# Testing a film's apparent defect density with a probe on its back

**Question.** Gate measurements on a series of oxide films report fewer subgap states in the thinner ones. Has the material changed, or only the electrostatics? I propose to decide this by combining the gate capacitance with a Kelvin-probe reading of the potential on the free back surface.

**The link.** The curves below solve Poisson's equation for a model amorphous oxide of relative permittivity 10. It has a constant density of localized states, $g=2\times10^{17}$ cm$^{-3}$ eV$^{-1}$, and no field leaves its back. Panel (b) shows the apparent density $g_{\rm app}$ obtained when each film is analysed as if it were infinitely deep.

Choose the dotted line at 40 nm. Read the height of the yellow dot in (a), square it, and look for the result on the same line in (b). It lands on the green marker, and the other three thicknesses behave alike.

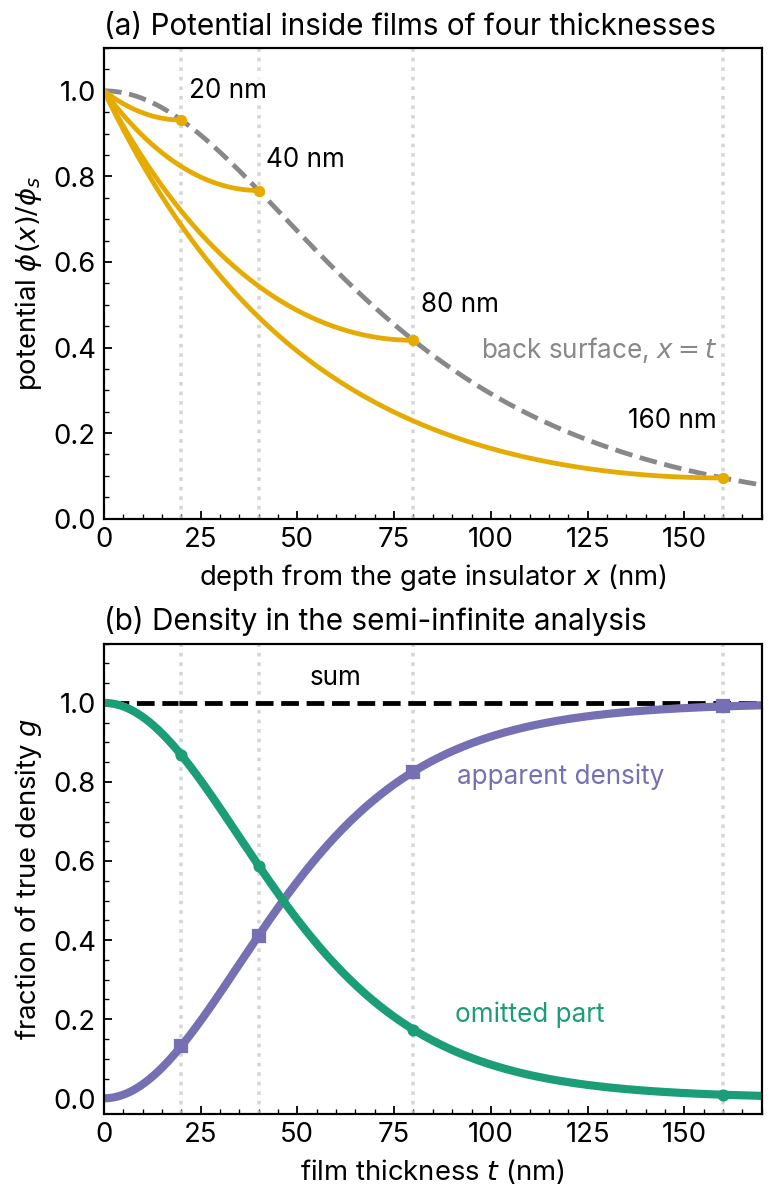

The square comes from integrating Poisson's equation once across the film:

$$F_s^2=\frac{qg}{\varepsilon}\left(\phi_s^2-\phi_b^2\right)$$

Here $F_s$ is the field at the gate side, $\phi_s$ and $\phi_b$ are the front and back potentials, $q$ is the elementary charge and $\varepsilon$ the film permittivity. The semi-infinite analysis takes $g_{\rm app}=(\varepsilon/2q)\,d^2F_s^2/d\phi_s^2$. With $r=d\phi_b/d\phi_s$, this gives

$$g_{\rm app}=g\,(1-r^2)$$

Thickness has dropped out. Plotted against $r^2$, films of one material should fall on a single straight line that starts at $g$ and reaches zero at $r^2=1$.

**Samples.** Make films of 40, 80 and 160 nm on identical gate stacks. The violet curve has almost levelled off at 160 nm, so that film supplies the reference density. I would leave out 20 nm. There $r\approx0.93$ and $1-r^2\approx0.14$, so an error of 0.01 in $r$ shifts the predicted density by about 14 %. At 80 nm the same error costs about 1 %.

**Measurements**

1. Record the quasi-static capacitance $C$ against gate voltage $V$, with the probe withdrawn. Integrate $C$ to get the gate charge and hence $F_s$. Integrate $1-C/C_i$ to get $\phi_s$, where $C_i$ is the insulator capacitance. Calibrate $C_i$ to well below 1 %: for the 40 nm film on 100 nm of SiO$_2$, a value 1 % too large lowers $g_{\rm app}$ by about 6 %.
2. Ground the contacts, step through the same gate voltages and record the Kelvin-probe potential of the back. At the probe's null there is no field in the gap, which is the boundary condition of the model.
3. Take $r$ from the slope of $\phi_b$ against $\phi_s$. A fixed back charge or a constant work-function offset then cancels.

Stay below $\phi_s\approx0.2$ V to limit the contribution of band electrons, and wait at each step until both signals settle. Deep traps may need seconds.

**What would decide the question.** Suppose the 40 nm film truly had half the reference density. Its screening would weaken, and the yellow dot at 40 nm would rise to about 0.87. The line would then predict $1-0.87^2\approx0.24$ of the reference density, but the capacitance would return only 0.12. The point would sit at half the height of the line. In general, a point's height divided by the line's height at the same $r^2$ is the film's true density relative to the reference. A point on the line means unchanged material, however small its $g_{\rm app}$.

**Traps at the surfaces.** Back traps that charge in proportion to $\phi_b$ let some field end on them. The missing fraction becomes $(1-\beta^2)r^2$, where $\beta$ is the trap capacitance divided by $\varepsilon/\lambda$ and $\lambda=\sqrt{\varepsilon/(qg)}\approx53$ nm. For $10^{11}$ traps per cm$^2$ and eV, $\beta=0.095$, so the coefficient of $r^2$ changes by only 0.9 %. A correction based on thickness alone has no such protection, because it never sees the accompanying change in $r$.

Traps at the gate interface add charge without changing $r$. If they are equal in all films, they lift the thinner films' points relative to the reference line, so they could hide a real loss of density but could not imitate one.

**Next calculation.** Real oxides usually have a density that rises towards the conduction band. Before making samples, I would solve the film equation for several such slopes and plot $g_{\rm app}$ against $r^2$ at fixed $\phi_s$. The departure from the straight line will set the usable voltage range. Beyond it, the capacitance and back-potential curves should be fitted together.